## Question

*In continuous fractional component Monte Carlo, one molecule has a coupling λ between 0 and 1. Why does the acceptance rule contain N + 1 when λ crosses 1, and how does the histogram of λ give the excess chemical potential? Is there a model small enough to check both by hand?*

## Answer

Four states suffice for the acceptance rule, and two volumes for the chemical potential. Take a process gas, NF₃, modelled as structureless points in cells of assumed volume $v=$ 1 nm³. Two whole molecules in the same cell repel with an assumed energy $w=$ 30 meV; the fractional molecule repels a whole one there with $\lambda w$. Different cells do not interact. The temperature is 300 K, and $\beta=1/kT$.

### Crossing λ = 1

Let $N$ count the whole molecules, and define the fugacity by $f/kT=e^{\beta\mu}/\Lambda^3$, with $\Lambda$ the thermal wavelength. In scaled coordinates, an unordered set of whole molecules plus the fractional one has weight

$$\left(\frac{f}{kT}\right)^N V^{N+1}e^{-\beta U+\eta(\lambda)} .$$

Going up, the fractional molecule becomes whole and a new one is inserted uniformly, with proposal density 1. Going down, the fractional molecule is deleted and one of the $N+1$ whole molecules is chosen to replace it, with probability $1/(N+1)$. Detailed balance is therefore satisfied by

$$\mathrm{acc}=\min\left[1,\frac{fV}{kT(N+1)}e^{\eta_{new}-\eta_{old}-\beta\Delta U}\right].$$

Now take one cell, $V=v$, with $N$ restricted to 1 or 2 and $\lambda$ to 0 or 1/2. Steps of ±1/2 are proposed with equal probability, and steps outside this set are rejected. The state $(N,\lambda=1)$ is identified with $(N+1,0)$. With $\zeta=fv/kT$ and $b=e^{-\beta w/2}$, dividing out a common factor gives the weights below. The last column is the stationary distribution of the biased chain at $f=$ 6 × 10⁶ Pa.

| $(N,\lambda)$ | $U$ | unbiased weight | biased probability |
|---|---|---|---|
| (1, 0) | 0 | 1 | 0.408 |
| (1, 1/2) | $w/2$ | $b$ | 0.444 |
| (2, 0) | $w$ | $\zeta b^2/2$ | 0.0925 |
| (2, 1/2) | $2w$ | $\zeta b^4/2$ | 0.0564 |

The crossing $(1,1/2)\to(2,0)$ has $\Delta U=w/2$ and weight ratio $\zeta b/2$, as the rule says for $N+1=2$.

The bias is $\eta=-\ln p(\lambda)$, where $p$ is the unbiased distribution summed over $N$. Each $\lambda$ then has total probability 1/2. At $\lambda=0$ the ratio of $N=2$ to $N=1$ remains $\zeta b^2/2=$ 0.227, the grand-canonical value.

### Chemical potential at constant pressure

Keep $N$ fixed, let $V$ fluctuate, and sample $\lambda$ continuously with a uniform prior. Write $Z_N(V)$ for the configuration integral of $N$ whole molecules. The unbiased weight at $\lambda=0$ is $VZ_N$, and at $\lambda=1$ it is $Z_{N+1}$, each times $e^{-\beta PV}$. Hence

$$\frac{p(1)}{p(0)}=\frac{\sum_V e^{-\beta PV}Z_{N+1}}{\langle V\rangle_N\sum_V e^{-\beta PV}Z_N},$$

where $\langle V\rangle_N$ is the mean volume without a fractional molecule. Since $Q_N=\sum_V e^{-\beta PV}Z_N/(N!\,\Lambda^{3N})$ and $\mu=-kT\ln(Q_{N+1}/Q_N)$,

$$\mu=kT\ln\frac{(N+1)\Lambda^3}{\langle V\rangle_N}+\mu_{ex},\qquad \mu_{ex}=-kT\ln\frac{p(\lambda\to1)}{p(\lambda\to0)} .$$

For the model, take $N=1$ and let $V$ be $v$ or $2v$. With $y=e^{-\beta Pv}$, counting cell pairs gives

$$p(\lambda)\propto(1+2y)e^{-\beta w\lambda}+2y .$$

At $P=$ 4 × 10⁶ Pa, the normalised densities are $p(0)=$ 1.40 and $p(1)=$ 0.728, so $\mu_{ex}=$ 16.9 meV.

The unbiased density falls all the way from $\lambda=0$ to $\lambda=1$, most steeply at the start. It is plotted for the two-volume model with $N=1$, $w=$ 30 meV, $v=$ 1 nm³, $T=$ 300 K and $P=$ 4 × 10⁶ Pa. The horizontal lines mark the two end values, and only their ratio enters $\mu_{ex}$.

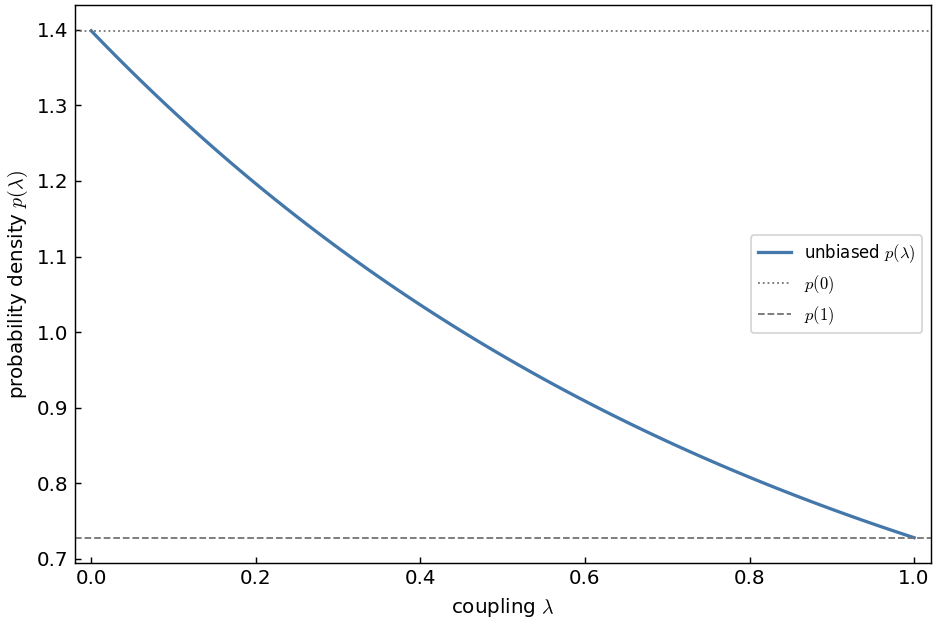

For the direct route, the partition functions are

$$Q_1=\frac{v}{\Lambda^3}(y+2y^2),\qquad Q_2=\frac{v^2}{2\Lambda^6}\left[e^{-\beta w}y+2(1+e^{-\beta w})y^2\right],$$

and $\langle V\rangle_1=v(1+4y)/(1+2y)$. Subtracting the ideal term from $-kT\ln(Q_2/Q_1)$ gives 16.9 meV, in agreement with the histogram.

If the run is biased, first recover $p(\lambda)\propto p_{biased}(\lambda)e^{-\eta(\lambda)}$; the flattened histogram itself would give $\mu_{ex}=0$.